# Energy resolution of neutron backscattering from a perfect crystal

**Premises and notation.** A non-relativistic neutron of mass $m$ and wave number $k$ has the energy $E_n=\hbar^2k^2/2m$. A perfect crystal fills the half-space $z>0$, and its flat surface is parallel to the reflecting planes, whose spacing is $d$. The reciprocal-lattice vector $\boldsymbol\tau$ of the reflection points along $+z$ and has the length $\tau=2\pi/d$. The glancing angle $\theta$ is measured from the planes, so the normal component of the incident wave vector is $k_z=k\sin\theta$, and backscattering means $\theta=\pi/2$. The nuclei are fixed at their sites and have the same real coherent scattering length $b>0$. Absorption and incoherent scattering are left out. All widths are full widths.

## Problem 1. The periodic potential

The nuclei act through the Fermi pseudopotential

$$V(\mathbf r)=\frac{2\pi\hbar^2}{m}\sum_j b\,\delta(\mathbf r-\mathbf r_j).$$

Find its Fourier coefficients, and evaluate the structure factors $F_{000}$ and $F_{111}$ of the diamond lattice.

**Solution.** Write $V=\sum_{\mathbf G}V_{\mathbf G}\,e^{i\mathbf G\cdot\mathbf r}$, where $\mathbf G$ runs over the reciprocal lattice. Averaging $Ve^{-i\mathbf G\cdot\mathbf r}$ over a cell of volume $v_0$ gives

$$V_{\mathbf G}=\frac{2\pi\hbar^2}{m v_0}F_{\mathbf G},\qquad F_{\mathbf G}=b\sum_{j\in\text{cell}}e^{-i\mathbf G\cdot\mathbf r_j}. \tag{1}$$

Since $b$ is real, $V_{-\mathbf G}=V_{\mathbf G}^*$. The coefficient $V_0$ is the mean potential.

The cubic diamond cell has the edge $a$ and the volume $v_0=a^3$. It contains four face-centred sites and four more displaced by $(a/4)(1,1,1)$. The face-centred sites contribute a factor 4 when the Miller indices are all even or all odd, and zero otherwise. For the $(1\,1\,1)$ reflection the displacement adds the phase $3\pi/2$, so

$$F_{000}=8b,\qquad F_{111}=4b\left(1+e^{-3\pi i/2}\right)=4b(1+i),\qquad |F_{111}|=4\sqrt2\,b. \tag{2}$$

The spacing of these planes is $d=a/\sqrt3$.

## Problem 2. Reflectivity in the two-beam approximation

Define

$$w_{\mathbf G}=\frac{2m}{\hbar^2}V_{\mathbf G}=\frac{4\pi F_{\mathbf G}}{v_0},\qquad w=|w_{\boldsymbol\tau}|,\qquad |F|=|F_{\boldsymbol\tau}|.$$

Keep the forward wave and the wave reflected by the planes, and work to leading order in $w/\tau^2$ and $w_0/\tau^2$, both taken to be small. Find the reflectivity near the Bragg condition $2k_z=\tau$.

**Solution.** The Schrödinger equation is $(\nabla^2+k^2)\psi=(2m/\hbar^2)V\psi$. Both waves share the tangential wave vector $\mathbf k_\parallel$ of the incident wave, so inside the crystal we put

$$\psi=e^{i\mathbf k_\parallel\cdot\mathbf r}\left[A\,e^{i(q+\tau/2)z}+B\,e^{i(q-\tau/2)z}\right],\qquad |q|\ll\tau .$$

Comparing the coefficients of the two exponentials gives

$$\left[k_z^2-w_0-(q+\tau/2)^2\right]A=w_{\boldsymbol\tau}B,\qquad \left[k_z^2-w_0-(q-\tau/2)^2\right]B=w_{\boldsymbol\tau}^*A .$$

Introduce the reduced deviation from the Bragg condition,

$$y=\frac{k_z^2-\tau^2/4-w_0}{w}. \tag{3}$$

Dropping $q^2$ beside $\tau q$ leaves $(yw-\tau q)A=w_{\boldsymbol\tau}B$ and $(yw+\tau q)B=w_{\boldsymbol\tau}^*A$. A nonzero solution requires a vanishing determinant, whence

$$\tau q=\pm w\sqrt{y^2-1},\qquad \frac BA=\frac{w}{w_{\boldsymbol\tau}}\left(y\mp\sqrt{y^2-1}\right). \tag{4}$$

For $y$ of order one, the internal wave numbers $q\pm\tau/2$ differ from $\pm k_z$ by relative amounts of order $w/\tau^2$ and $w_0/\tau^2$. To leading order, continuity of $\psi$ and $\partial_z\psi$ at the surface therefore makes $A$ the incident and $B$ the reflected amplitude. The reflectivity is $R=|B/A|^2$.

For $|y|<1$ the number $q$ is imaginary, and the bounded solution is the one that decays into the crystal. Then $R=y^2+(1-y^2)=1$. For $|y|>1$ the number $q$ is real. The mean normal current, proportional to $|A|^2-|B|^2$, must flow into the crystal, which selects the root with $|B|<|A|$. Thus

$$R(y)=\begin{cases}1, & |y|\le 1,\\[2pt] \left(|y|-\sqrt{y^2-1}\right)^2, & |y|>1.\end{cases} \tag{5}$$

The interval $|y|\le1$ of total reflection is the Darwin plateau. At its centre $q=iw/\tau$, so the amplitude falls as $e^{-z/\Lambda}$ with the extinction depth

$$\Lambda=\frac{\tau}{w}=\frac{\tau v_0}{4\pi|F|}. \tag{6}$$

## Problem 3. Width of the plateau

Express the plateau as an equivalent spread $\Delta\tau=2\Delta k_z$ in Bragg's law, and show that $\Delta\tau/\tau$ is independent of the wavelength. Find also the full width of $R$ at half maximum.

**Solution.** By (3), the edges $y=\pm1$ lie at

$$k_z^2=\frac{\tau^2}{4}+w_0\pm w. \tag{7}$$

Their separation in $k_z^2$ is $2w$. To leading order it also equals $2k_z\Delta k_z=\tau\,\Delta k_z$, so $\Delta k_z=2w/\tau$ and

$$\boxed{\frac{\Delta\tau}{\tau}=\frac{4w}{\tau^2}=\frac{16\pi|F|}{v_0\tau^2}} \tag{8}$$

The wave number and the angle enter (7) through the single combination $k\sin\theta$. A change of wavelength therefore changes the angle at which the plateau appears and leaves (8) unchanged.

Setting $R=1/2$ in (5) gives $|y|-\sqrt{y^2-1}=1/\sqrt2$. The reciprocal of this equation is $|y|+\sqrt{y^2-1}=\sqrt2$, and adding the two yields $|y|=3/(2\sqrt2)$. The full width at half maximum is thus $3/(2\sqrt2)$ times the plateau width.

## Problem 4. Energy resolution

(a) A beam with a broad energy spectrum fills a cone of full opening angle $\Delta\theta\ll1$ centred on the surface normal. Define $\Delta E$ as the width, from edge to edge, of the band of energies that are totally reflected for some direction in the cone. Find $\Delta E$ and its lower limit.

(b) Find the corresponding width for a beam centred on an angle $\theta$ away from backscattering.

**Solution.** (a) Let $\varepsilon=\pi/2-\theta$ be the angle between a ray and the normal, so that $k_z=k\cos\varepsilon$. Multiplying (7) by $\hbar^2/2m$ gives the edge energies of that ray,

$$E_\pm(\varepsilon)=\frac{E\pm|V_{\boldsymbol\tau}|}{\cos^2\varepsilon},\qquad E=E_B+V_0,\qquad E_B=\frac{\hbar^2\tau^2}{8m}. \tag{9}$$

Here $E$ is the plateau centre at normal incidence. Refraction shifts it by $V_0$ from the Bragg energy $E_B$.

In the cone $0\le\varepsilon\le\Delta\theta/2$, and both edges rise continuously with $\varepsilon$. The band therefore extends from $E_-(0)$ to $E_+(\Delta\theta/2)$. With $1/\cos^2\varepsilon=1+\tan^2\varepsilon$,

$$\Delta E=2|V_{\boldsymbol\tau}|+\left(E+|V_{\boldsymbol\tau}|\right)\tan^2\frac{\Delta\theta}{2}.$$

To leading order $2|V_{\boldsymbol\tau}|/E=8w/\tau^2=2\Delta\tau/\tau$ and $\tan^2(\Delta\theta/2)=(\Delta\theta)^2/4$. Dropping the product of these two small quantities gives

$$\boxed{\frac{\Delta E}{E}=2\,\frac{\Delta\tau}{\tau}+\frac{(\Delta\theta)^2}{4}} \tag{10}$$

The terms add linearly because $\Delta E$ is the distance between two extreme edges. As $\Delta\theta\to0$ the width falls to the limit

$$\Delta E_{\min}=2|V_{\boldsymbol\tau}|=\frac{4\pi\hbar^2|F|}{m v_0}, \tag{11}$$

which is fixed by the structure factor per unit volume. The two terms of (10) are equal at the divergence

$$\Delta\theta_*=\sqrt{8\,\Delta\tau/\tau}. \tag{12}$$

(b) The plateau centre lies at $E_\theta=E/\sin^2\theta$, so $d\ln E_\theta/d\theta=-2\cot\theta$. For $\Delta\theta$ small compared with both $\theta$ and $\pi/2-\theta$,

$$\frac{\Delta E}{E_\theta}=2\,\frac{\Delta\tau}{\tau}+2\cot\theta\;\Delta\theta. \tag{13}$$

The divergence now enters in first order. Its coefficient vanishes at $\theta=\pi/2$, which is why (10) begins with the second order.

## Problem 5. The Doppler drive

The crystal moves along its normal with the velocity $u$, counted positive towards the incoming beam and constant during a reflection. Let $v=\sqrt{2E/m}$ and $|u|\ll v$. For normal incidence, find the centre and the width of the reflected band in the laboratory.

**Solution.** In the rest frame of the crystal the reflection is elastic, and the plateau is centred on the speed $v$. By the Galilean transformation, a neutron at the plateau centre arrives with the laboratory speed $v-u$ and leaves with $v+u$. The energy of the reflected beam therefore differs from that for a crystal at rest by

$$\delta E=\frac m2(v+u)^2-\frac m2v^2=2E\,\frac uv+\frac12mu^2. \tag{14}$$

To first order in $u/v$,

$$\boxed{\delta E=2E\,\frac uv} \tag{15}$$

The plateau spans the speed interval $\Delta v=\Delta E_{\min}/(mv)$, which is the same in both frames. Its energy width in the laboratory is

$$m(v+u)\,\Delta v=\Delta E_{\min}\left(1+\frac uv\right). \tag{16}$$

When $u$ sweeps from $-u_0$ to $+u_0$, the quadratic term of (14) has the same value at both ends. The total scan range is then $4Eu_0/v$.

## Problem 6. Polished Si $(1\,1\,1)$

A polished Si $(1\,1\,1)$ crystal is set for backscattering at the given wavelength $\lambda=2d$ = 6.27 Å. Model it as a diamond lattice, unstrained up to a flat $(1\,1\,1)$ surface, with an assumed scattering length $b$ = 4.2 fm. Results that depend on $b$ are those of this model.

(a) Find the lattice quantities, the neutron energy and the speed, and check that no third wave meets the Bragg condition.

(b) Find the Darwin width and the resolution limit.

(c) Evaluate the resolution for divergences of 0.005, 0.01 and 0.04 rad. For the second of these, compare with $\theta=\pi/4$.

(d) The crystal is at 293 K. Find the uniform temperature change that shifts $E_B$ by one plateau width. Use the compiled linear expansion coefficient of Si at this temperature, $\alpha$ = 2.6 ppm/K (Kaye and Laby Online, NPL), taken as constant.

(e) Find the scan produced by a drive with the peak speed $u_0$ = 4 m/s at normal incidence.

**Solution.** (a) The given wavelength fixes $d$ = 3.135 Å and $a=\sqrt3\,d$ = 5.43 Å. Hence $v_0$ = 160 Å³ and $\tau$ = 2.004 Å⁻¹. From (9), $E_B$ = 2.08 meV. Equations (1) and (2) give the refraction shift $V_0$ = 0.0546 µeV, so $E$ = 2.08 meV and $v$ = 631 m/s.

At normal incidence with $k=\tau/2$, the vector $-\boldsymbol\tau$ is a diameter of the Ewald sphere. Any other reciprocal-lattice point on this sphere would lie closer to the origin. By Problem 1, the shorter vectors, of types $(1\,0\,0)$ and $(1\,1\,0)$, have zero structure factor, so no third wave meets the Bragg condition.

(b) Equation (2) gives $|F|$ = 23.8 fm, and (8) gives $\Delta\tau/\tau$ = 1.86 × 10⁻⁵. The limiting relative resolution is twice this value, 3.71 × 10⁻⁵. By (11), the resolution limit of the model is

**$\Delta E_{\min}$ = 0.077 µeV at $E$ = 2.08 meV.**

The full width at half maximum of the curve (5) is 0.082 µeV. The extinction depth (6) is $\Lambda$ = 10.7 µm.

(c) Equation (10) gives the following widths.

| $\Delta\theta$ (rad) | $\Delta\theta$ (degrees) | $E(\Delta\theta)^2/4$ (µeV) | $\Delta E$ (µeV) |
|---|---|---|---|
| 0.005 | 0.286 | 0.013 | 0.090 |
| 0.01 | 0.573 | 0.052 | 0.129 |
| 0.04 | 2.29 | 0.832 | 0.910 |

By (12), the two contributions are equal at $\Delta\theta_*$ = 0.0122 rad, or 0.70 degrees. The Darwin term is the larger one in the first two rows, and the divergence term is the larger one in the third.

The relative energy width of the model Si $(1\,1\,1)$ crystal, with $\Delta\tau/\tau$ = 1.86 × 10⁻⁵, is plotted against the divergence on logarithmic axes. In backscattering, $\Delta E/E$ levels off at the Darwin limit $2\Delta\tau/\tau$ below $\Delta\theta_*$ and approaches $(\Delta\theta)^2/4$ above it. At $\theta=\pi/4$, the width $\Delta E/E_\theta$ grows almost linearly with $\Delta\theta$ and is far larger over the whole range shown.

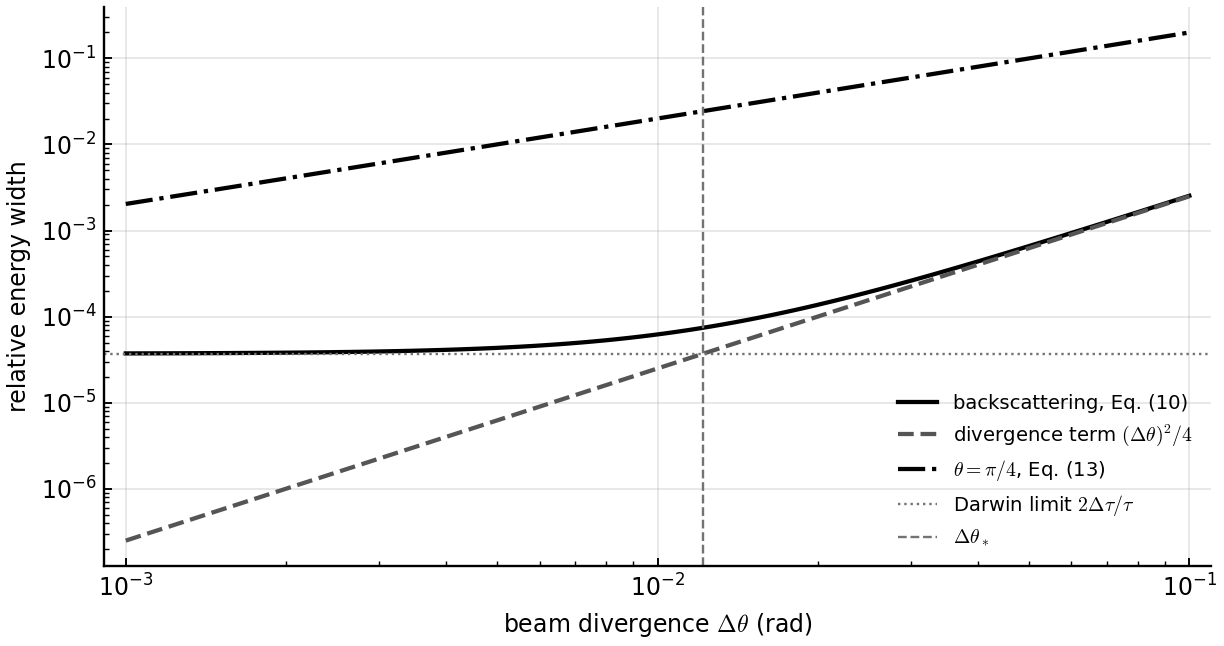

For $\Delta\theta$ = 0.01 rad the relative width in backscattering is 6.21 × 10⁻⁵. At $\theta=\pi/4$, equation (13) gives 0.0200, which is larger by a factor of 322.

(d) Since $E_B\propto a^{-2}$, a temperature change $\delta T$ shifts it by $\delta E_B/E_B=-2\alpha\,\delta T$ to first order. The magnitude of this shift equals the relative plateau width $2\Delta\tau/\tau$ when $\delta T=(\Delta\tau/\tau)/\alpha$ = 7.1 K.

(e) Here $u_0/v$ = 0.00634, and by (16) the plateau width differs from its value at rest by at most this fraction during the sweep. Equation (15) gives the scan amplitude $2Eu_0/v$ = 26.4 µeV. The quadratic term of (14) raises both ends of the scan by 0.084 µeV, which exceeds $\Delta E_{\min}$. An energy scale accurate to one plateau width therefore requires the full expression (14). The total range is $4Eu_0/v$ = 52.8 µeV, or 680 times the resolution limit of the model crystal.